\section*{Appearance and first composition of an ideal solid solution}

\textbf{Conventions for all problems.} Temperature $T$ and total pressure are constant, and the total pressure equals the standard pressure $p^\circ$. The vapour is a mixture of ideal gases $i$ with amounts $n_i>0$, total amount $N=\sum_i n_i$ and mole fractions $y_i=n_i/N=p_i/p^\circ$. The solid is an ideal solution of end members $k$ with mole fractions $x_k$. The standard molar Gibbs energies are $g_i$ for the pure gas and $g_k$ for the pure end member in the crystal structure of the solution, both at $T$ and $p^\circ$. One molecule $i$ contains $a_{ij}$ atoms of element $j$, and one formula unit $k$ contains $a_{kj}$. The vapour includes argon as carrier gas. Argon counts as an element of its own, and the solid contains none of it. The term $0\ln 0$ is set to zero.

\subsection*{Problem 1. Element potentials of the vapour (4 points)}

The amounts $b_j$ of the elements are fixed. Find the equilibrium conditions of the vapour without a solid. Express the multipliers for a vapour of Zn, S$_2$, Se$_2$ and Ar.

\textbf{Solution.} The Gibbs energy of the vapour is
\begin{equation}
G=\sum_i n_i\mu_i,\qquad \mu_i=g_i+RT\ln y_i .
\end{equation}
Its derivative contains the change of every mole fraction:
\begin{equation}
\frac{\partial G}{\partial n_i}=\mu_i+RT\sum_l n_l\left(\frac{\delta_{il}}{n_l}-\frac1N\right)=\mu_i .
\end{equation}
The balances $\sum_i a_{ij}n_i=b_j$ enter with multipliers $\lambda_j$. Setting the derivatives of $G-\sum_j\lambda_j(\sum_i a_{ij}n_i-b_j)$ to zero gives
\begin{equation}
\mu_i=\sum_j a_{ij}\lambda_j .
\end{equation}
Multiplication by $n_i$ or by $dn_i$, followed by summation over $i$, gives
\begin{equation}
G=\sum_j\lambda_j b_j,\qquad dG=\sum_j\lambda_j\,db_j .
\end{equation}
Thus $\lambda_j$ is the chemical potential of element $j$ per mole of atoms. For the stated vapour,
\begin{equation}
\lambda_{\mathrm{Zn}}=\mu_{\mathrm{Zn}},\quad
\lambda_{\mathrm{S}}=\tfrac12\mu_{\mathrm{S_2}},\quad
\lambda_{\mathrm{Se}}=\tfrac12\mu_{\mathrm{Se_2}},\quad
\lambda_{\mathrm{Ar}}=\mu_{\mathrm{Ar}} .
\end{equation}

\subsection*{Problem 2. Gibbs energy of a trial deposit (4 points)}

A small amount $\delta n$ of solid with composition $x_k$ is formed from the vapour of Problem 1. Find the change of the total Gibbs energy per mole of solid, to first order in $\delta n$.

\textbf{Solution.} The vapour loses the amount $\delta n\sum_k x_k a_{kj}$ of element $j$. By Problem 1 its Gibbs energy changes by $-\delta n\sum_k x_k\sum_j a_{kj}\lambda_j$. The solid contributes $\delta n\sum_k x_k(g_k+RT\ln x_k)$. The sum, divided by $\delta n$, is
\begin{equation}
D(x)=\sum_k x_k\Big(g_k+RT\ln x_k-\sum_j a_{kj}\lambda_j\Big).
\end{equation}
With the abbreviation
\begin{equation}
w_k=\exp\!\left[\frac{\sum_j a_{kj}\lambda_j-g_k}{RT}\right]
\end{equation}
this becomes
\begin{equation}
D(x)=RT\sum_k x_k\ln\frac{x_k}{w_k}.
\end{equation}
The numbers $w_k$ depend on the vapour and on the pure end members, but not on the trial composition.

\subsection*{Problem 3. The most favourable trial composition (4 points)}

Find the composition that minimises $D(x)$ under $\sum_k x_k=1$, and the minimum itself.

\textbf{Solution.} Let $W=\sum_k w_k$ and $x_k^*=w_k/W$. The $x_k^*$ are positive and add up to one. Inserting $w_k=Wx_k^*$ gives
\begin{equation}
D(x)=-RT\ln W+RT\sum_k x_k\ln\frac{x_k}{x_k^*}.
\end{equation}
The inequality $\ln t\le t-1$, with equality at $t=1$ alone, is applied to $t=x_k^*/x_k$ for all $x_k>0$:
\begin{equation}
\sum_k x_k\ln\frac{x_k^*}{x_k}\le\sum_{x_k>0}(x_k^*-x_k)\le 0 .
\end{equation}
The last sum in $D(x)$ is therefore non-negative, and it vanishes for $x_k=x_k^*$ alone. Hence
\begin{equation}
\min_x D(x)=-RT\ln W\quad\text{at}\quad x_k=\frac{w_k}{W}.
\end{equation}

\subsection*{Problem 4. The appearance test (6 points)}

Problem 2 treats small deposits. Show that for deposits of any size the solid is absent from the equilibrium state if $W\le1$ and present if $W>1$, where $W$ is calculated from the vapour without the solid.

\textbf{Solution.} Compare the solid-free vapour, with $y_i$, $\mu_i$ and $\lambda_j$, to any state with the same $b_j$. This state has gas amounts $n_i'$, total gas amount $N'$, gas fractions $y_i'$, and an amount $n$ of solid with composition $x_k$. Its Gibbs energy is
\begin{equation}
G'=\sum_i n_i'\Big(\mu_i+RT\ln\frac{y_i'}{y_i}\Big)
+n\Big(D(x)+\sum_k x_k\sum_j a_{kj}\lambda_j\Big).
\end{equation}
With $\mu_i=\sum_j a_{ij}\lambda_j$ and the element balance of the new state, the terms in $\lambda_j$ combine to $\sum_j\lambda_jb_j$:
\begin{equation}
G'=\sum_j\lambda_j b_j+N'RT\sum_i y_i'\ln\frac{y_i'}{y_i}+nD(x).
\end{equation}
The middle term is non-negative by the inequality of Problem 3, so
\begin{equation}
G'\ge\sum_j\lambda_j b_j-nRT\ln W .
\end{equation}
The first term on the right is the Gibbs energy of the solid-free vapour.

\emph{Case $W<1$.} Every state with $n>0$ has a higher Gibbs energy than the solid-free vapour.

\emph{Case $W=1$.} Equality requires $y_i'=y_i$. Since all argon stays in the gas, equal argon fractions mean $N'=N$. Then all $n_i'=n_i$, and $n=0$. The solid-free vapour is the unique minimum.

\emph{Case $W>1$.} Now $D(x^*)<0$, and by Problem 2 a small deposit of composition $x^*$ lowers the Gibbs energy. The equilibrium state contains the solid.

\subsection*{Problem 5. Composition of the first deposit (5 points)}

Find the condition for coexistence of vapour and solid solution. Deduce the composition in the limit of a vanishing amount of solid.

\textbf{Solution.} Let primes mark the vapour that coexists with the solid. The derivative taken in Problem 1 applies equally to the ideal solution and gives the chemical potential $g_k+RT\ln x_k$ of end member $k$. No end member is missing, because $\ln x_k\to-\infty$ for $x_k\to0$ makes its first addition lower the Gibbs energy. Exchange of each end member with the vapour is then possible in both directions, and equilibrium requires
\begin{equation}
g_k+RT\ln x_k=\sum_j a_{kj}\lambda_j'
\quad\Longrightarrow\quad x_k=w_k',\qquad W'=\sum_k w_k'=1 .
\end{equation}
Conversely, a state with $x_k=w_k'$ is a minimum. The expression for $G'$ in Problem 4 holds with any reference vapour at the same $T$ and total pressure that obeys $\mu_i=\sum_j a_{ij}\lambda_j$. With the coexisting vapour as reference, $W'=1$ gives every state at least the Gibbs energy $\sum_j\lambda_j'b_j$, and the coexisting state has this value because its $D$ is zero.

Now let the element amounts approach the onset $W=1$ from the side $W>1$. The minimum at the onset is unique and has $n=0$, so the equilibrium amount of solid tends to zero. The coexisting vapour tends to the solid-free vapour, and $w_k'\to w_k$. The first deposit has
\begin{equation}
x_k=w_k\qquad\text{at}\qquad W=1 .
\end{equation}
For $W>1$ the ratio $w_k/W$ is the composition with the steepest initial fall of $G$. The equilibrium composition follows from the altered vapour through $x_k=w_k'$.

\subsection*{Problem 6. Onset of a ZnS--ZnSe deposit (7 points)}

Apply the test at 1100 K and $p^\circ=100$ kPa to a vapour with $p_{\mathrm{S_2}}=0.1$ Pa and $p_{\mathrm{Se_2}}=10$ Pa. The model vapour contains Zn, S$_2$, Se$_2$ and Ar. The standard reaction Gibbs energies are assumed parameters:
\begin{align}
\mathrm{Zn(g)}+\tfrac12\mathrm{S_2(g)}&\to\mathrm{ZnS(s)}, & \Delta_{\mathrm{S}}&=-170\ \mathrm{kJ/mol},\\
\mathrm{Zn(g)}+\tfrac12\mathrm{Se_2(g)}&\to\mathrm{ZnSe(s)}, & \Delta_{\mathrm{Se}}&=-150\ \mathrm{kJ/mol}.
\end{align}
Find the zinc pressure at the onset and the first composition. Judge vapours with zinc pressures of 0.3 Pa and 0.6 Pa.

\textbf{Solution.} For ZnS, Problem 1 gives
\begin{equation}
\lambda_{\mathrm{Zn}}+\lambda_{\mathrm{S}}-g_{\mathrm{ZnS}}
=-\Delta_{\mathrm{S}}+RT\ln\!\left[\frac{p_{\mathrm{Zn}}}{p^\circ}\Big(\frac{p_{\mathrm{S_2}}}{p^\circ}\Big)^{1/2}\right].
\end{equation}
With $K_{\mathrm{S}}=e^{-\Delta_{\mathrm{S}}/RT}$ and $K_{\mathrm{Se}}=e^{-\Delta_{\mathrm{Se}}/RT}$ the two terms are
\begin{equation}
w_{\mathrm{ZnS}}=K_{\mathrm{S}}\frac{p_{\mathrm{Zn}}}{p^\circ}\Big(\frac{p_{\mathrm{S_2}}}{p^\circ}\Big)^{1/2},\qquad
w_{\mathrm{ZnSe}}=K_{\mathrm{Se}}\frac{p_{\mathrm{Zn}}}{p^\circ}\Big(\frac{p_{\mathrm{Se_2}}}{p^\circ}\Big)^{1/2}.
\end{equation}
Both are proportional to $p_{\mathrm{Zn}}$. Let $p_k^*$ be the zinc pressure at which $w_k=1$, which is the onset of the pure end member. Then $w_k=p_{\mathrm{Zn}}/p_k^*$, and $W=1$ gives
\begin{equation}
\frac1{p_{\mathrm{on}}}=\frac1{p_{\mathrm{ZnS}}^*}+\frac1{p_{\mathrm{ZnSe}}^*},\qquad
x_k=\frac{p_{\mathrm{on}}}{p_k^*}.
\end{equation}
The pure end members would appear at $p_{\mathrm{ZnS}}^*=0.846$ Pa and $p_{\mathrm{ZnSe}}^*=0.754$ Pa. The solution appears at $p_{\mathrm{on}}=0.399$ Pa, with $x_{\mathrm{ZnS}}=0.471$ and $x_{\mathrm{ZnSe}}=0.529$.

\begin{center}
\begin{tabular}{ccccc}
$p_{\mathrm{Zn}}$ (Pa) & $w_{\mathrm{ZnS}}$ & $w_{\mathrm{ZnSe}}$ & $W$ & solid solution\\ \hline
0.3 & 0.354 & 0.398 & 0.752 & absent\\
0.399 & 0.471 & 0.529 & 1 & onset\\
0.6 & 0.709 & 0.796 & 1.50 & present
\end{tabular}
\end{center}

In the last row both terms are below one, so each pure end member fails its own test. Their sum exceeds one, and the solution is stable. These numbers belong to the model with the assumed $\Delta_{\mathrm{S}}$ and $\Delta_{\mathrm{Se}}$.

The appearance test of Problem 4 depends on the sign of the minimum of $D(x)$, and the figure shows $D(x)/RT$ for the three vapours of the table at 1100 K, with $p_{\mathrm{S_2}}=0.1$ Pa and $p_{\mathrm{Se_2}}=10$ Pa. The minimum is positive at $p_{\mathrm{Zn}}=0.3$ Pa, touches zero at the onset and is negative at 0.6 Pa. It stays at $x_{\mathrm{ZnSe}}=0.529$, because both $w_k$ are proportional to $p_{\mathrm{Zn}}$.

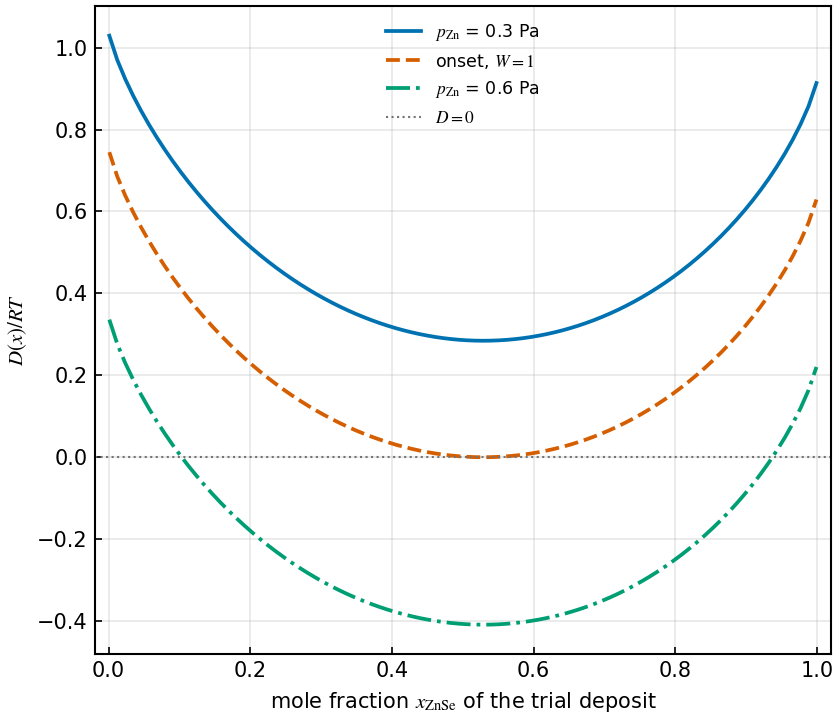

\subsection*{Problem 7. From the first deposit to equilibrium (8 points)}

A closed charge starts as the vapour with $p_{\mathrm{Zn}}=0.6$ Pa from Problem 6. It reaches equilibrium at constant $T$ and total pressure, with a solid of uniform composition. Find the composition of this solid and compare it with the first deposit.

\textbf{Solution.} Count all amounts per mole of initial S$_2$. The charge contains $r=p_{\mathrm{Se_2}}/p_{\mathrm{S_2}}$ of Se$_2$, $z=p_{\mathrm{Zn}}/p_{\mathrm{S_2}}$ of Zn, and $M=p^\circ/p_{\mathrm{S_2}}$ of gas in total. Let $f$ be the fraction of the sulfur atoms in the solid, and $\tau=x_{\mathrm{ZnSe}}/x_{\mathrm{ZnS}}$. The solid contains $2f$ of ZnS and $2f\tau$ of ZnSe. The gas retains $1-f$ of S$_2$, $r-f\tau$ of Se$_2$ and $z-2f(1+\tau)$ of Zn. Each mole of solid removes one mole of Zn and half a mole of dimers, so the gas total is $M'=M-3f(1+\tau)$.

Coexistence requires $x_k=w_k'$. With $\rho=K_{\mathrm{Se}}/K_{\mathrm{S}}$, the ratio of the two conditions is
\begin{equation}
\tau=\rho\left(\frac{r-f\tau}{1-f}\right)^{1/2}.
\end{equation}
Squaring gives $(1-f)\tau^2+\rho^2f\tau-\rho^2r=0$, with the positive root
\begin{equation}
\tau(f)=\frac{-\rho^2f+\sqrt{\rho^4f^2+4(1-f)\rho^2r}}{2(1-f)} .
\end{equation}
The remaining condition $W'=w_{\mathrm{ZnS}}'(1+\tau)=1$ reads
\begin{equation}
K_{\mathrm{S}}\,\frac{z-2f(1+\tau)}{M'}\left(\frac{1-f}{M'}\right)^{1/2}(1+\tau)=1 .
\end{equation}
Its numerical solution is $f=0.340$. The solid has $x_{\mathrm{ZnSe}}=0.580$, and the zinc pressure has fallen to 0.438 Pa. By Problem 5 this state is the minimum of the Gibbs energy.

For $f\to0$ the root tends to $\rho\sqrt r=w_{\mathrm{ZnSe}}/w_{\mathrm{ZnS}}$, which is the first composition $x_{\mathrm{ZnSe}}=0.529$ of Problem 6. The equilibrium solid is richer in ZnSe than the first deposit, since the solid takes up a larger fraction of the sulfur than of the selenium.

\textbf{Result.} For an ideal vapour and an ideal solid solution at constant temperature and total pressure, the solution appears when
\begin{equation}
W=\sum_k\exp\!\left[\frac{\sum_j a_{kj}\lambda_j-g_k}{RT}\right]
\end{equation}
exceeds one, with $\lambda_j$ taken from the equilibrium without the solution. At the onset $W=1$, each term is the mole fraction of its end member in the first deposit.